# How far does the nearest charge shift a Mg acceptor level in compensated GaN?

## Model and conventions

A GaN crystal contains Mg acceptors and a smaller density $N_D$ of donors that can each give up one electron. The model has no free carriers, so every donor passes its electron to an acceptor. This leaves $N_D$ positive donors and $N_D$ negative acceptors, and the density of charged centres is $N = 2N_D$.

We look at a neutral Mg acceptor and ask how far the nearest charged centre, at distance $r$, shifts its level. The premises are:

- The charged centres are points of charge $\pm e$, placed independently and uniformly in an unbounded crystal.
- The shift is the potential energy of one elementary charge at the acceptor site, and the nearest centre alone is counted.
- The crystal is an isotropic dielectric with constant $\kappa$.

The symbol $E$ denotes the magnitude of the shift:

$$E = \frac{A}{r}, \qquad A = \frac{e^2}{4\pi\varepsilon_0\kappa}.$$

In Gaussian units $A = e^2/\kappa$. On the electron energy scale a negative centre moves the level up and a positive one moves it down.

The distribution of $r$ comes first. Put $M$ centres into a volume $M/N$. The chance that none lies in a sphere of volume $v$ is $(1 - Nv/M)^M$, which tends to $\exp(-Nv)$ as $M \to \infty$. With $v = 4\pi r^3/3$, this is the probability that the nearest centre is farther away than $r$. Its negative derivative is the density of $r$:

$$w(r) = 4\pi N r^2 \exp\!\left(-\frac{4\pi N}{3}r^3\right).$$

A convenient energy scale is

$$E_s = \left(\frac{4\pi N}{3}\right)^{1/3} A .$$

## A wrong attempt

> **This attempt is wrong. Its first step contains the error.**
>
> Since $r = A/E$, insert this into $w$ and let a constant $C$ take care of the normalisation:
>
> $$P_w(E) = C\,w(A/E) \tag{1}$$
>
> The substitution $u = E_s/E$ gives $\int_0^\infty w(A/E)\,dE = 4\pi N A^2\,\Gamma(4/3)/E_s$, so that
>
> $$P_w(E) = \frac{E_s}{\Gamma(4/3)\,E^2}\exp\!\left(-\frac{E_s^3}{E^3}\right).$$
>
> Setting the derivative of $\ln P_w$ to zero gives $-2/E + 3E_s^3/E^4 = 0$, hence $E^3 = 3E_s^3/2 = 2\pi N A^3$. The most probable shift is therefore
>
> $$E_{\text{peak}} = (2\pi N)^{1/3}A .$$

## The symptom

The function $P_w$ is positive, has the unit of an inverse energy and integrates to one. Its mean gives it away. For $E > E_s$ the exponential is larger than $\exp(-1)$, so for any upper limit $L > E_s$

$$\int_{E_s}^{L} E\,P_w(E)\,dE > \frac{\exp(-1)}{\Gamma(4/3)}\,E_s \ln\frac{L}{E_s}.$$

The right side grows without bound as $L \to \infty$, so $P_w$ has no finite mean.

The same mean can be taken directly over distance, without any density in $E$. With $t = 4\pi N r^3/3$,

$$\langle E\rangle = \int_0^\infty \frac{A}{r}\,w(r)\,dr = E_s\int_0^\infty t^{-1/3}\exp(-t)\,dt = \Gamma(2/3)\,E_s .$$

This is finite. An average cannot depend on the variable used to compute it, so $P_w$ is not the density of the shift.

The scaling with density gives no such warning. $P_w$ contains $N$ through $E_s$ alone, so its peak also follows an $N^{1/3}$ law.

## The faulty line

The fault is in line (1). A density is a probability per unit of its variable. What carries over from $r$ to $E$ is the probability in matching intervals:

$$P(E)\,|dE| = w(r)\,|dr| .$$

Line (1) omits the Jacobian

$$\left|\frac{dr}{dE}\right| = \frac{A}{E^2}.$$

The constant $C$ repairs the unit and the total area, but it cannot replace a factor that varies with $E$. An energy interval of fixed small width corresponds to a range of distances that shrinks as $E^{-2}$. Without this factor, large shifts receive too much weight.

## The mended derivation

With the Jacobian in place,

$$P(E) = w\!\left(\frac{A}{E}\right)\frac{A}{E^2} = \frac{4\pi N A^3}{E^4}\exp\!\left(-\frac{4\pi N}{3}\frac{A^3}{E^3}\right).$$

No normalisation constant is needed, because the integral of $P$ over $E$ equals the integral of $w$ over $r$, which is one.

**Peak.** The derivative of $\ln P$ vanishes when $-4/E + 4\pi N A^3/E^4 = 0$. This gives

$$E_{\text{peak}} = (\pi N)^{1/3}A ,$$

or 1.46 $N^{1/3}A$.

**Mean.** Integrating $E\,P(E)$ with $t = E_s^3/E^3$ gives

$$\langle E\rangle = \Gamma(2/3)\left(\frac{4\pi N}{3}\right)^{1/3}A ,$$

or 2.18 $N^{1/3}A$. It agrees with the average over distance.

**Tail.** A shift above a threshold $E_t$ requires a charged centre within $r_t = A/E_t$. The fraction of neutral acceptors shifted by more than $E_t$ is

$$F(E_t) = 1 - \exp\!\left(-\frac{E_s^3}{E_t^3}\right).$$

The wrong density gives instead

$$F_w(E_t) = \frac{1}{\Gamma(4/3)}\int_0^{E_s/E_t}\exp(-u^3)\,du .$$

For $E_t \gg E_s$, $F$ approaches $(E_s/E_t)^3$, while $F_w$ approaches $(E_s/E_t)/\Gamma(4/3)$. The overestimate $F_w/F$ therefore grows as $E_t^2$.

## Size of the error for Mg in GaN

For $\kappa$ the model takes the static dielectric constant of wurtzite GaN along $c$, 10.4 (300 K, compiled value, Ioffe Institute), and applies it in all directions. The donor density is an assumed 10¹⁶ cm$^{-3}$, so $N$ is 2.0 × 10¹⁶ cm$^{-3}$. These inputs give $A$ = 138 meV nm and $E_s$ = 6.06 meV. The threshold is set at $E_t$ = 20 meV.

| Quantity | Without Jacobian (wrong) | With Jacobian |
|---|---|---|
| Most probable shift | 6.94 meV | 5.50 meV |
| Mean shift | no finite value | 8.20 meV |
| Fraction shifted by more than $E_t$ | 33.7 % | 2.74 % |

The wrong peak is too high by the factor $2^{1/3}$, an error of 26.0 % at any density. It is the shift produced at the most probable distance, $r = (2\pi N)^{-1/3}$, where $w$ has its maximum. The most probable shift is a different quantity, because the Jacobian moves the maximum.

How does the missing Jacobian change the distribution of shifts? The plot shows both densities against $E$ for $N$ = 2.0 × 10¹⁶ cm$^{-3}$ and $\kappa$ = 10.4, with the threshold $E_t$ = 20 meV marked. Without the Jacobian the maximum is lower and lies at a larger shift, and the slower decay leaves much more area beyond the threshold.

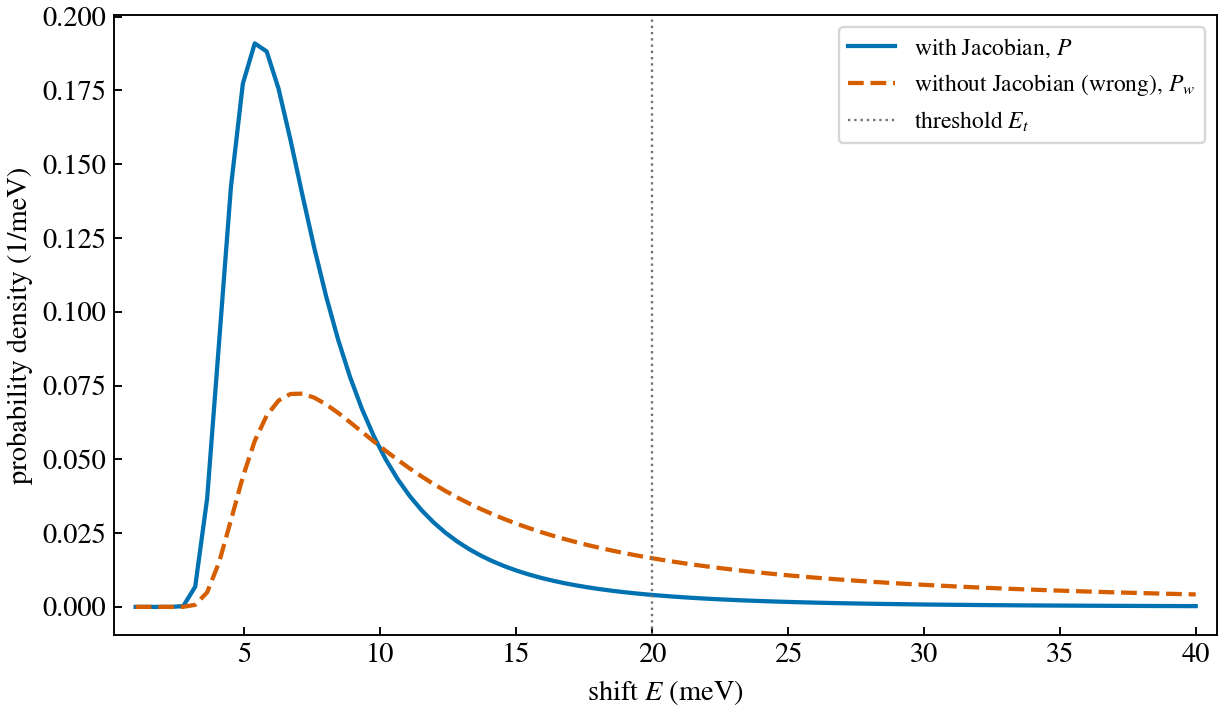

The error in the tail is larger. At the chosen threshold the wrong density overstates the fraction of strongly shifted acceptors by a factor of 12.3.

A count of charges exposes this error as well. The threshold corresponds to $r_t$ = 6.92 nm, and a sphere of that radius holds on average 0.0278 charged centres. The probability of finding at least one centre cannot exceed the average number, since $1 - \exp(-y) \le y$ for $y \ge 0$. The correct fraction respects this bound and the wrong one violates it.

## The law for level shifts

In terms of $E/E_s$ the correct density has one fixed shape:

$$E_s\,P(E) = 3\left(\frac{E_s}{E}\right)^4\exp\!\left(-\frac{E_s^3}{E^3}\right).$$

Density and dielectric constant set the scale $E_s \propto N^{1/3}/\kappa$ alone. The peak and the mean therefore both grow as $N^{1/3}$: at fixed $\kappa$, eight times the density of charged centres doubles each of them.